\textbf{Lecturer:} Here is the problem. A long trench in resist has a flat cathode floor of width $a=6$ $\mu$m. Each insulating wall also has length $a$ and meets the floor at $\beta=120^\circ$, measured through the electrolyte. The top plane, twice as wide as the floor, is an equipotential. The trench length is $\ell=1$ mm, the assumed conductivity is $\kappa=50$ S/m, and the ohmic drop is $V=0.02$ mV. End effects and electrode polarisation are excluded.

Linear finite elements on equilateral triangles of side $h$ give these conductances from the energy:
\begin{equation}
G_{h_1}=0.079988\ \mathrm{S},\qquad G_{h_2}=0.078820\ \mathrm{S},
\end{equation}
with $h_1=2$ $\mu$m and $h_2=1$ $\mu$m. Find the order of the error, the extrapolated current, and the $h$ that brings the conductance error to 0.1\%.

\textbf{Student:} Linear elements, so the error goes as $h^2$. Why discuss it?

\textbf{Lecturer:} Let's derive it. Let $\psi$ be the potential divided by $V$: 0 on the cathode, 1 on the top plane, with no normal derivative on the walls. Then
\begin{equation}
G=\kappa\ell\int|\nabla\psi|^2\,dA .
\end{equation}
The computed $\psi_h$ minimises this integral among piecewise linear functions with the same electrode values. Put $e=\psi_h-\psi$. The cross term $2\int\nabla\psi\cdot\nabla e\,dA$ vanishes, because $\nabla^2\psi=0$, $e=0$ on the electrodes and the walls carry no flux. Hence
\begin{equation}
G_h-G=\kappa\ell\int|\nabla e|^2\,dA\ \ge 0 .
\end{equation}
The same identity holds for every admissible piecewise linear function, so $\psi_h$ has the smallest gradient error of them all.

\textbf{Student:} And that smallest error is of order $h$, which squares to $h^2$.

\textbf{Lecturer:} That needs square-integrable second derivatives. Near a floor corner, with $\theta=0$ on the cathode and $\theta=\beta$ on the wall,
\begin{equation}
\psi\simeq A\,r^{\lambda}\sin\lambda\theta,\qquad \lambda=\frac{\pi}{2\beta},
\end{equation}
since zero flux at the wall requires $\cos\lambda\beta=0$. Interpolation on a triangle at distance $r$ misses the gradient by at most a constant times $h\,r^{\lambda-2}$. Squared and summed out to a fixed radius $\rho$, this gives
\begin{equation}
h^2\int_h^{\rho} r^{2\lambda-3}\,dr=\frac{h^{2\lambda}-h^2\rho^{2\lambda-2}}{2-2\lambda}.
\end{equation}
For $\beta>\pi/2$ we have $\lambda<1$, and $h^{2\lambda}$ dominates as $h\to0$. The triangles touching the corner also contribute $h^{2\lambda}$, by scaling.

\textbf{Student:} That's an upper bound. The real error could still be $h^2$.

\textbf{Lecturer:} It can't. On a triangle touching the corner, $\nabla\psi_h$ is constant while $\nabla(r^\lambda\sin\lambda\theta)$ is not. By scaling, the mismatch costs at least a positive constant times $A^2h^{2\lambda}$. And $A\neq0$: otherwise the leading term would be a higher harmonic, which changes sign between floor and wall, whereas $\psi>0$ inside.

At the top corners the angle is $\pi/3$, so the exponent is $3/2$ and the contribution is of order $h^2$. The floor corners therefore set the order:
\begin{equation}
G_h-G=O(h^{\pi/\beta})=O(h^{3/2}).
\end{equation}
A flush electrode, $\beta=\pi$, would give order $h$.

\textbf{Student:} Then use it on the two runs.

\textbf{Lecturer:} The bounds fix the power but not a constant. As a working premise, take $G_h-G=Ch^{3/2}$ with the same $C$ for both meshes. Since $h_1$ is twice $h_2$,
\begin{equation}
G_*=G_{h_2}-\frac{G_{h_1}-G_{h_2}}{2^{3/2}-1}=0.078182\ \mathrm{S}.
\end{equation}
The current is $I=G_*V=1.56$ $\mu$A. For a relative error $\varepsilon$ the side must be
\begin{equation}
h=h_2\left(\frac{\varepsilon G_*}{G_{h_2}-G_*}\right)^{2/3}=0.247\ \mu\mathrm{m}.
\end{equation}

\textbf{Student:} With $h^2$ I get $G=0.078431$ S and $h=0.449$ $\mu$m, a cheaper mesh. Who says yours is better?

\textbf{Lecturer:} A closed form does. Reflect the trench in its top plane. The result is a regular hexagon with two opposite sides as electrodes, and it has conductance $G/2$. Conformal maps preserve conductance. By symmetry, the hexagon maps to a disc with its vertices equally spaced on the circle. With $\vartheta$ the angle on the circle, measured from the middle of one electrode, $w=\tan(\vartheta/2)/\tan(\pi/12)$ carries the boundary to that of a half-plane. The electrodes become $|w|\le1$ and $|w|\ge1/k$, with $k=\tan^2(\pi/12)$. The map $w=\mathrm{sn}(u,k)$ turns the half-plane into a rectangle of half-width $K(k)$ and height $K(k')$, where $K$ is the complete elliptic integral of modulus $k$ and $k'=\sqrt{1-k^2}$. So
\begin{equation}
G=4\kappa\ell\,\frac{K(k)}{K(k')}=0.078170\ \mathrm{S}.
\end{equation}
My extrapolation misses this by 0.015\%, yours by 0.33\%.

Your $h^2$ law and my $h^{3/2}$ law are compared here with the closed form, as conductance against mesh side $h$, with $a=6$ $\mu$m, $\beta=120^\circ$, $\ell=1$ mm and $\kappa=50$ S/m held fixed. Both curves pass through the two finite-element values, but as $h\to0$ mine comes down almost exactly to the closed-form line, while yours levels off above it.

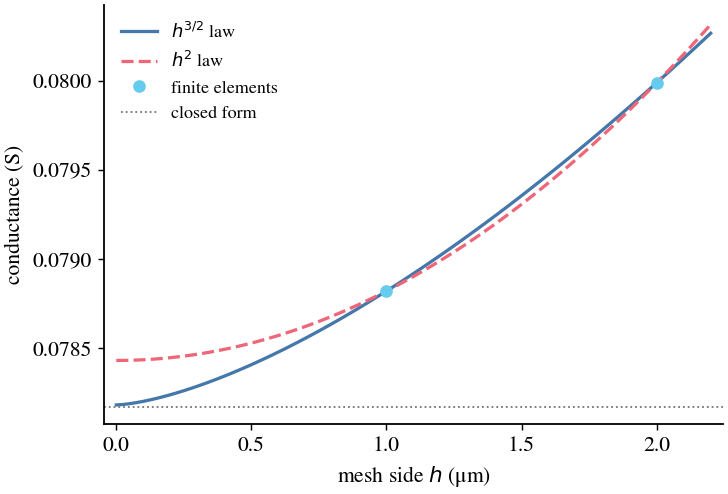

\textbf{Student:} And my cheaper mesh?

\textbf{Lecturer:} By the $h^{3/2}$ law its error would be 0.25\%, above the 0.1\% you were allowed. The answers are order $h^{3/2}$, $I=1.56$ $\mu$A and $h=0.247$ $\mu$m.